Laser ablation depth in a thin adhesive release layer: solution key

QUESTION

A polymer adhesive of thickness L bonds a wafer to a transparent carrier. One laser pulse enters the adhesive through the carrier. Find the removed depth d, its scaling with every parameter, its limiting regimes and their crossovers. Evaluate the result for a weakly absorbing layer in which the thick-layer formula gives a depth greater than L.

Premises and conventions
• z is measured from the carrier face into the adhesive, 0 ≤ z ≤ L.
• F is the laterally uniform fluence that has entered the adhesive at z = 0, so reflection at that face is already deducted.
• Beer's law holds with a constant coefficient A throughout the pulse. The far face reflects nothing.
• Heat does not spread before removal. Material is removed where the absorbed energy per volume u exceeds a fixed value u_t.
• ln is the natural logarithm.

PART 1. The depth law (4 marks)

The fluence at depth z is F e^(−Az). The energy absorbed per volume is minus its derivative:

u(z) = A F e^(−Az).

Since u falls with z, the removed region starts at z = 0 and is continuous. Removal begins when u(0) = u_t, which defines the threshold fluence

Fth = u_t/A.

In an unlimited layer the condition u(d∞) = u_t gives, for F > Fth,

d∞ = (1/A) ln(F/Fth) = (1/A) ln(AF/u_t).

A layer of thickness L cannot lose more than L. Hence

d = 0 for F ≤ Fth,
d = d∞ for Fth < F < F_L,
d = L for F ≥ F_L,

where d∞ = L fixes the clearing fluence

F_L = Fth e^(AL) = (u_t/A) e^(AL).

Fth depends on A. Lowering A at fixed u_t raises Fth, whereas lowering A at fixed Fth would also lower u_t = A Fth.

PART 2. Dimensional analysis (3 marks)

The five quantities d, F, u_t, A and L involve two independent dimensions, energy and length. Three dimensionless groups follow:

δ = d/L, a = AL, φ = F/(u_t L).

Here a is the optical thickness, and φ compares the entering energy with the energy that would bring the whole layer uniformly to threshold. Since F/Fth = aφ, the depth law becomes

δ = 0 for φ ≤ 1/a,
δ = ln(aφ)/a for 1/a < φ < e^a/a,
δ = 1 for φ ≥ e^a/a.

If the layer is thicker than d∞, L drops out and two groups remain: A d = ln(AF/u_t).

PART 3. Fluence F, with A, u_t and L fixed (4 marks)

Just above threshold, put F = Fth(1 + ε) with small ε > 0. Expanding the logarithm gives

d = (1/A)(ε − ε²/2 + …).

The depth starts linearly in the excess fluence, and the first correction reduces it.

Well above threshold, but below F_L, the growth is logarithmic: multiplying F by k adds (ln k)/A to the depth.

Just below clearing, put F = F_L(1 − η) with small η > 0. The adhesive left behind is

L − d = −(1/A) ln(1 − η) = (1/A)(η + η²/2 + …).

Above F_L the depth stays at L.

The partial-removal interval has the relative width

(F_L − Fth)/Fth = e^a − 1 = a + a²/2 + … for small a.

A weakly absorbing layer therefore passes from no removal to complete removal within a narrow relative range of fluence. The absolute width tends to Fth a = u_t L, which does not contain A.

PART 4. Threshold density u_t and thickness L (4 marks)

At fixed A, F and L, the two crossovers in u_t are AF e^(−a) and AF. Below the first the layer is cleared; above the second nothing is removed.

Near the upper crossover, u_t = AF(1 − η) gives
d = (1/A)(η + η²/2 + …).

Near the lower crossover, u_t = AF e^(−a)(1 + η) gives
L − d = (1/A)(η − η²/2 + …).

At fixed A, F > Fth and u_t, the crossover in thickness is L = d∞. A thinner layer has d = L; a thicker one has d = d∞ and retains L − d∞. Neither branch has a further correction under the stated premises.

The fluence needed to clear the layer has two regimes in L. For AL ≪ 1,

F_L = u_t/A + u_t L + u_t A L²/2 + ….

The first term brings the entrance face to threshold. The second is the leading cost of thickness. For AL ≫ 1 the exponential governs: each additional thickness 1/A multiplies F_L by e. The crossover between these regimes is at AL of order 1.

PART 5. Absorption coefficient A, with F, u_t and L fixed (6 marks)

Too little absorption leaves the entrance face below threshold. Too much absorption keeps the energy near that face. The derivative

∂d∞/∂A = [1 − ln(AF/u_t)]/A²

vanishes at A = e u_t/F and changes there from positive to negative. The maximum is

d∞,max = F/(e u_t), or d∞,max/L = φ/e.

Thus clearing is possible for some A if φ ≥ e, and for no A if φ < e.

Onset of removal. With A = (u_t/F)(1 + ε),

d∞ = (F/u_t) ln(1 + ε)/(1 + ε) = (F/u_t)(ε − 3ε²/2 + …).

For A ≤ u_t/F the depth is zero. The limit A → 0 at fixed F and u_t therefore gives no removal.

Clearing window. For φ > e, the layer is cleared when a₋ ≤ a ≤ a₊, where both edges satisfy

a e^(−a) = 1/φ.

For large φ, the lower edge follows by iterating a = e^a/φ:

a₋ = 1/φ + 1/φ² + ….

For the upper edge write Λ = ln φ. The edge equation is a = Λ + ln a, and iteration gives

a₊ = Λ + ln Λ + (ln Λ)/Λ + … for large Λ.

Near the closing of the window, put s = √[2(ln φ − 1)]. With a = 1 + h, the edge equation becomes s²/2 = h − ln(1 + h) = h²/2 − h³/3 + …. Solving order by order,

a± = 1 ± s + s²/3 + ….

The two edges merge at a = 1, φ = e. This is also the minimum of the clearing boundary φ = e^a/a, so the least fluence that clears a given thickness is e u_t L, reached at A = 1/L.

Strong absorption. For a > a₊, removal is partial and

d = (1/A)(ln a + ln φ).

At fixed φ and a → ∞, the first term leads and the second is the correction, with relative size ln φ/ln a.

PART 6. Numbers for the weakly absorbing adhesive (6 marks)

Take a model layer with L = 10 µm and an entering fluence F = 4 J/cm². The assumed absorption coefficient is A = 200 cm⁻¹ and the assumed threshold density is u_t = 500 J/cm³. All results below belong to this model.

Dimensionless groups:
a = 0.200
φ = 8

Since a < 1, the layer is optically thin. Since φ > e, a clearing window exists.

Fluence crossovers:
Fth = 2.50 J/cm²
F_L = 3.05 J/cm²

The applied fluence exceeds both. The thick-layer formula gives

d∞ = 23.5 µm,

which is greater than L. The removed depth is therefore

d = L = 10 µm.

The value d∞ is the depth at which the threshold plane would lie in a sufficiently thick layer of the same adhesive.

Energy balance. The layer absorbs F(1 − e^(−a)) = 0.725 J/cm², and F e^(−a) = 3.27 J/cm² reaches the far face. Clearing requires F e^(−a) ≥ Fth, so the fluence leaving a cleared layer is at least u_t/A. Weaker absorption raises this lower bound.

Other fluences on the same layer:
F = 2 J/cm²: below Fth, so d = 0.
F = 2.8 J/cm²: between Fth and F_L, so d = 5.67 µm.
F = 4 J/cm²: above F_L, so d = L.

For the middle case ε = 0.120. The linear term alone gives 6 µm; including −ε²/2 gives 5.64 µm.

Width of the partial-removal interval:
full expression, e^a − 1 = 0.221
first term, a = 0.200
two terms, a + a²/2 = 0.220

Crossovers in u_t at the applied fluence:
clearing up to 655 J/cm³
no removal from 800 J/cm³ upward

Crossovers in A at the applied fluence:
removal begins above 125 cm⁻¹
clearing begins at a₋/L = 144 cm⁻¹
d∞ is greatest at 340 cm⁻¹, where it equals 29.4 µm
clearing ends at a₊/L = 3260 cm⁻¹

The assumed A lies inside the clearing window. The two-term estimate of a₋ is 0.141, against the numerical root 0.144. The three-term estimate of a₊ is 3.16, against 3.26.

The removed depth rises steeply from zero, stays at L across the clearing window and falls again under stronger absorption, while the thick-layer depth d∞ passes through a maximum well above L. Both depths are plotted against A, with F = 4 J/cm², u_t = 500 J/cm³ and L = 10 µm held fixed; where removal is partial or absent, the two curves coincide. The vertical line marks the assumed A, which lies near the weakly absorbing edge of the window.

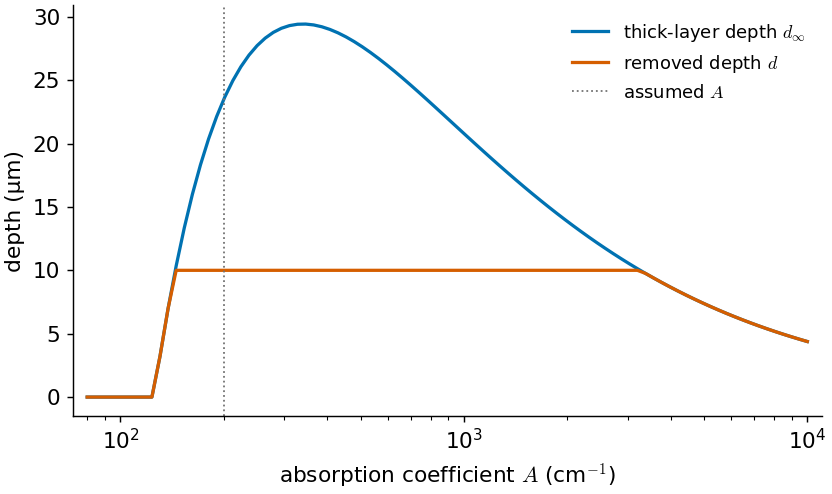

Final answer: d = min[L, (1/A) ln(AF/u_t)] for F > u_t/A, and d = 0 otherwise. In the layer evaluated here the limit L applies, and the pulse removes the full 10 µm.